# Appendix A. Off-resonance profile and phase roll of a rectangular pulse

## A.1 Premises and conventions

The derivation rests on five premises.

1. The sample is an ensemble of identical, uncoupled spins 1/2 with operators $I_k=\sigma_k/2$, where $\sigma_k$ are the Pauli matrices. Hamiltonians are written in angular-frequency units, so that $i\,d\psi/dt=H\psi$.
2. A static field $B_0$ along $z$ gives the signed Larmor frequency $\omega_0=-\gamma B_0(1+\delta)$. Here $\gamma$ is the gyromagnetic ratio of a reference line, shielding included, and $\delta$ is the chemical shift from that line.
3. The radio-frequency field is uniform and circularly polarized, and it rotates in the $xy$ plane at the signed frequency $\omega_{\rm rf}$. It is switched on instantaneously at $t=0$ and off at $t=t_p$. In between, its amplitude is constant and corresponds to a nutation frequency $\omega_1>0$.
4. Relaxation is omitted during the pulse.
5. Before the pulse the density operator is $\rho_0=(1+P\sigma_z)/2$, with polarization $P$, and the magnetization is $M_0>0$ along $z$.

The offset and the nominal flip angle are

$$
\Omega=\omega_0-\omega_{\rm rf},\qquad \beta_0=\omega_1t_p ,
$$

and we take $0<\beta_0\le\pi$. Positive angles denote right-handed rotations. The pulse phase is chosen so that a resonant pulse rotates about $+y$ in the rotating frame and turns the magnetization from $z$ towards $+x$. Transverse magnetization is written $M_+=M_x+iM_y$, and its phase is measured from $+x$ towards $+y$.

## A.2 The propagator

During the pulse the laboratory-frame Hamiltonian is

$$
H_{\rm lab}=\omega_0I_z+\omega_1\left(I_y\cos\omega_{\rm rf}t-I_x\sin\omega_{\rm rf}t\right). \tag{A1}
$$

The bracket equals $e^{-i\omega_{\rm rf}tI_z}I_y\,e^{i\omega_{\rm rf}tI_z}$. We therefore pass to the rotating frame with $\psi=Z\psi_{\rm lab}$ and $Z=e^{i\omega_{\rm rf}tI_z}$. Differentiating $\psi$ shows that it evolves under

$$
H=ZH_{\rm lab}Z^\dagger+i\,\frac{dZ}{dt}Z^\dagger=\Omega I_z+\omega_1I_y . \tag{A2}
$$

This Hamiltonian is independent of time. It can be written $H=\tfrac12\omega_e\,\mathbf n\cdot\boldsymbol\sigma$, with the effective frequency and unit axis

$$
\omega_e=\sqrt{\omega_1^2+\Omega^2},\qquad 
\mathbf n=\left(0,\ \frac{\omega_1}{\omega_e},\ \frac{\Omega}{\omega_e}\right). \tag{A3}
$$

The pulse is thus a rotation about $\mathbf n$ through the angle $\beta=\omega_et_p$. An offset tilts the axis out of the transverse plane and increases the rotation angle.

Since $(\mathbf n\cdot\boldsymbol\sigma)^2=1$, the even powers in the series for $U=e^{-iHt_p}$ sum to a cosine and the odd powers to a sine:

$$
U=\cos\frac\beta2-i\,\mathbf n\cdot\boldsymbol\sigma\,\sin\frac\beta2
=\begin{pmatrix}a&-b\\ b&a^*\end{pmatrix}. \tag{A4}
$$

In the basis of spin up and spin down along $z$, the entries are

$$
a=\cos\frac\beta2-i\,\frac{\Omega}{\omega_e}\sin\frac\beta2,\qquad 
b=\frac{\omega_1}{\omega_e}\sin\frac\beta2 . \tag{A5}
$$

Here $b$ is real, and $|a|^2+b^2=1$ follows from (A3).

## A.3 The excitation profile

The unit operator in $\rho_0$ is unchanged by the pulse and carries no magnetization. The components at $t=t_p$ are therefore

$$
\frac{M_k}{M_0}=\tfrac12\,\mathrm{Tr}\left(\sigma_k\,U\sigma_zU^\dagger\right).
$$

Write $\sigma_z=2|{\uparrow}\rangle\langle{\uparrow}|-1$. Because $\sigma_k$ is traceless, $M_k/M_0$ is the expectation value of $\sigma_k$ in the state $U|{\uparrow}\rangle$, whose components are $a$ and $b$. This gives

$$
\frac{M_z}{M_0}=|a|^2-b^2=1-2b^2,\qquad \frac{M_+}{M_0}=2a^*b . \tag{A6}
$$

Inserting (A5) yields the longitudinal profile

$$
\boxed{\ \frac{M_z}{M_0}=1-2\left(\frac{\omega_1}{\omega_e}\right)^2\sin^2\frac{\omega_et_p}{2}\ } \tag{A7}
$$

and, from the real and imaginary parts of $2a^*b$, the transverse components

$$
\frac{M_x}{M_0}=\frac{\omega_1}{\omega_e}\sin\omega_et_p,\qquad 
\frac{M_y}{M_0}=\frac{2\omega_1\Omega}{\omega_e^2}\sin^2\frac{\omega_et_p}{2}. \tag{A8}
$$

Thus $M_z$ and $M_x$ are even in the offset and $M_y$ is odd. In terms of the spin-flip probability $p=b^2$, the transverse amplitude is

$$
\frac{|M_+|}{M_0}=2\sqrt{p(1-p)}=\sqrt{1-\left(\frac{M_z}{M_0}\right)^2}. \tag{A9}
$$

As the offset grows, $p$ oscillates beneath the Lorentzian envelope $\omega_1^2/(\omega_1^2+\Omega^2)$.

## A.4 The nulls

A null is an offset at which $p=0$, so that the pulse leaves $M_z=M_0$ and $M_+=0$. The factor $\omega_1/\omega_e$ is positive at every finite offset, so a null requires $\sin(\beta/2)=0$, that is, $\omega_et_p=2\pi k$ with $k=1,2,\dots$ The spin then completes $k$ full turns about $\mathbf n$, and (A4) reduces to $U=(-1)^k$.

Squaring the condition and using $t_p=\beta_0/\omega_1$ gives $1+\Omega^2/\omega_1^2=(2\pi k/\beta_0)^2$. The nulls lie at $\Omega=\pm\Omega_k$, with

$$
\Omega_k=\omega_1\sqrt{\left(\frac{2\pi k}{\beta_0}\right)^2-1}. \tag{A10}
$$

At the first null, $\omega_e=4\omega_1$ for a $\pi/2$ pulse and $\omega_e=2\omega_1$ for a $\pi$ pulse. Hence

$$
\boxed{\ \Omega_1=\sqrt{15}\,\omega_1\quad(\beta_0=\pi/2),\qquad 
\Omega_1=\sqrt3\,\omega_1\quad(\beta_0=\pi)\ } \tag{A11}
$$

In ordinary frequency these offsets are $\sqrt{15}/(4t_p)$ and $\sqrt3/(2t_p)$, each with the duration of its own pulse.

The amplitude (A9) also vanishes at $p=1$. This requires $\omega_e=\omega_1$ and $\sin^2(\beta/2)=1$, hence $\Omega=0$ and $\beta_0=\pi$. That zero is complete inversion and is not a null of the profile.

## A.5 The phase roll

### Phase of the transverse magnetization

From here on let $0<\beta_0<\pi$ and $|\Omega|<\Omega_1$. Then $0<\beta<2\pi$, so that $b>0$, and $p<1$, so that $a\neq0$. By (A6) the phase $\varphi$ of $M_+$ equals the argument of $a^*$:

$$
\varphi=\arg\left(\cos\frac\beta2+i\,\frac{\Omega}{\omega_e}\sin\frac\beta2\right),\qquad 
\tan\varphi=\frac{\Omega}{\omega_e}\tan\frac{\omega_et_p}{2}. \tag{A12}
$$

The first form fixes the quadrant. The phase is odd in $\Omega$ and vanishes on resonance.

To expand it at fixed $\beta_0$, put $x=\Omega/\omega_1$ and $q=\tan(\beta_0/2)$. Since $\omega_e/\omega_1=1+x^2/2+O(x^4)$, the two factors in $\tan\varphi$ are

$$
\frac{\Omega}{\omega_e}=x-\frac{x^3}{2}+O(x^5),\qquad 
\tan\frac\beta2=q+\frac{\beta_0}{4}(1+q^2)\,x^2+O(x^4).
$$

Multiplying them and applying $\arctan y=y-y^3/3+O(y^5)$ gives

$$
\varphi=qx+\left[\frac{\beta_0}{4}(1+q^2)-\frac q2-\frac{q^3}{3}\right]x^3+O(x^5). \tag{A13}
$$

### Equivalent delay

Free precession for a time $\tau$ is the rotation $e^{-i\Omega\tau I_z}$, which multiplies $M_+$ by $e^{i\Omega\tau}$. The linear term of (A13) is therefore the phase of free precession over

$$
\tau=\frac{\tan(\beta_0/2)}{\omega_1}=t_p\,\frac{\tan(\beta_0/2)}{\beta_0}. \tag{A14}
$$

This delay tends to $t_p/2$ as $\beta_0\to0$. For a $\pi/2$ pulse, $q=1$ and $\omega_1=\pi/(2t_p)$, so

$$
\boxed{\ \varphi=\Omega\tau-\left(\frac56-\frac\pi4\right)\left(\frac{\Omega}{\omega_1}\right)^3+O(x^5),\qquad \tau=\frac{2t_p}{\pi}\ } \tag{A15}
$$

For $|\Omega|\ll\omega_1$, a $\pi/2$ pulse thus adds the phase of free precession over $2t_p/\pi$.

The amplitude changes at higher order in $x$ than the phase. For $\beta_0=\pi/2$, (A7) reads $M_z/M_0=(x^2+\cos\beta)/(1+x^2)$, with $\cos\beta=-\pi x^2/4+O(x^4)$. Together with (A9) this gives

$$
\frac{M_z}{M_0}=\left(1-\frac\pi4\right)x^2+O(x^4),\qquad 
\frac{|M_+|}{M_0}=1-\frac12\left(1-\frac\pi4\right)^2x^4+O(x^6). \tag{A16}
$$

### The pulse as an ideal rotation between two delays

The same delay describes the whole propagator. Define $\beta_{\rm eff}$ between $0$ and $\pi$ by $\sin(\beta_{\rm eff}/2)=b$, so that $a=e^{-i\varphi}\cos(\beta_{\rm eff}/2)$. Multiplying out three matrices and comparing with (A4) shows that

$$
U=e^{-i\varphi I_z}\,e^{-i\beta_{\rm eff}I_y}\,e^{-i\varphi I_z}. \tag{A17}
$$

Near resonance $\beta_{\rm eff}$ is a smooth, even function of $x$, so $\beta_{\rm eff}=\beta_0+O(x^2)$. With (A13) and (A14),

$$
U=e^{-i\Omega\tau I_z}\,e^{-i\beta_0I_y}\,e^{-i\Omega\tau I_z}+O(x^2). \tag{A18}
$$

To first order in the offset, the pulse acts on any initial state as a delay $\tau$, an instantaneous rotation through $\beta_0$, and a second delay $\tau$. The first delay leaves $\rho_0$ unchanged, because $\rho_0$ commutes with $I_z$. The second produces the phase roll.

### Effect on the spectrum

Let acquisition begin at the end of the pulse, at $t'=0$, and let the signal decay exponentially with a time constant $T_2$. With $M_+$ still denoting the value at the end of the pulse, the spectrum is

$$
S(\omega)=\int_0^\infty M_+\,e^{i\Omega t'-t'/T_2}\,e^{-i\omega t'}\,dt'
=\frac{|M_+|\,e^{i\varphi}}{T_2^{-1}+i(\omega-\Omega)} .
$$

Its real part,

$$
\mathrm{Re}\,S=|M_+|\,\frac{T_2^{-1}\cos\varphi+(\omega-\Omega)\sin\varphi}{T_2^{-2}+(\omega-\Omega)^2}, \tag{A19}
$$

mixes absorption and dispersion with the weights $\cos\varphi$ and $\sin\varphi$. Multiplying $S$ by $e^{-i\omega\tau}$ removes the linear term of the phase at each line centre $\omega=\Omega$. It leaves there the residual $\varphi-\Omega\tau$, which for a $\pi/2$ pulse begins with the cubic term of (A15).

## A.6 Numerical illustration

Consider a $\pi/2$ pulse of 10 µs applied in a field of 14.1 T, with the carrier at the centre $\delta_c$ of a $^{13}$C window 220 ppm wide. The nucleus is represented by a model spin 1/2 with an assumed gyromagnetic ratio $\gamma/2\pi$ of 10.7 MHz/T, and the results that depend on this value are the model's.

The reference frequency $\gamma B_0/2\pi$ is 150.9 MHz. By premise 2 the offset is $\Omega=\gamma B_0(\delta_c-\delta)$, so the edges of the window lie at ±16.6 kHz. The nutation frequency is $\omega_1/2\pi=1/(4t_p)$, or 25 kHz, which places the edges at $|x|$ = 0.664. The equivalent delay (A15) is 6.37 µs.

The table follows from (A7), (A9) and (A12). For offsets of the opposite sign, the two magnetization columns are unchanged and the three phase columns change sign.

| $\delta_c-\delta$ (ppm) | $\Omega/2\pi$ (kHz) | $M_z/M_0$ | $\lvert M_+\rvert/M_0$ | $\varphi$ (deg) | $\Omega\tau$ (deg) | $\varphi-\Omega\tau$ (deg) |
|---|---|---|---|---|---|---|
| 27.5 | 4.15 | 0.0059 | 0.99998 | 9.50 | 9.51 | -0.012 |
| 55.0 | 8.30 | 0.0234 | 0.99973 | 18.92 | 19.02 | -0.098 |
| 82.5 | 12.45 | 0.0521 | 0.99864 | 28.20 | 28.53 | -0.324 |
| 110.0 | 16.60 | 0.0911 | 0.99584 | 37.29 | 38.03 | -0.743 |

By (A11) the first nulls lie at ±96.8 kHz, or ±642 ppm from the carrier, outside the window. At the edges the transverse amplitude falls short of $M_0$ by 0.42 %, while the phase changes by 74.6° from one edge to the other.

The linear correction with $\tau=2t_p/\pi$ amounts to 76.1° across the window. It leaves a residual of magnitude 0.74° at each edge, for which the cubic term of (A15) gives 0.80°. After this correction, a line at either edge of the window has more than 99 % of its on-resonance amplitude and a phase error of less than one degree.

The exact phase (A12) is compared in the figure with the linear term $\Omega\tau$ and with the expansion (A15) through the cubic term, for the $\pi/2$ pulse of 10 µs and offsets from resonance almost to the first null. Up to the window edge at 16.6 kHz the three curves nearly coincide. Farther out the linear term overestimates the phase and the cubic term overcorrects it: towards the null $\varphi$ approaches 180°, while $\Omega\tau$ reaches 222°.

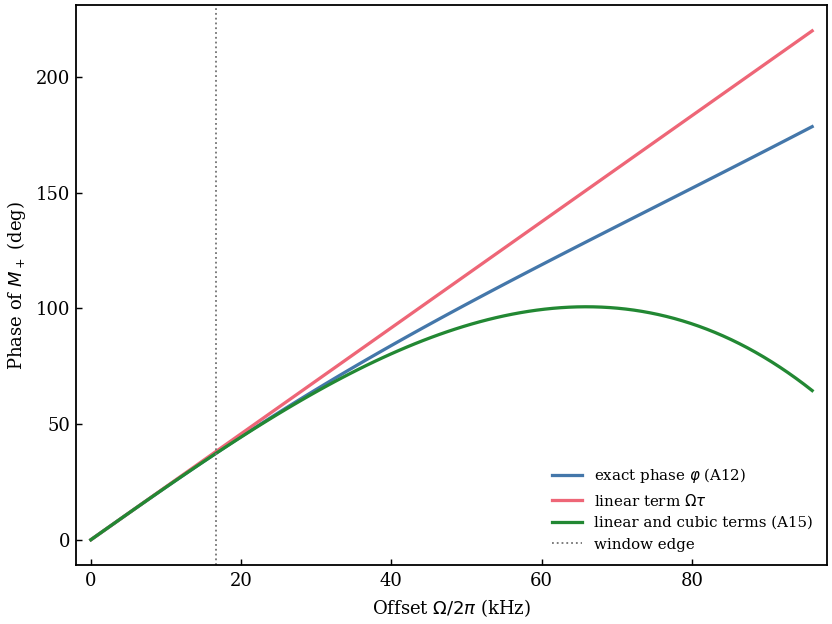

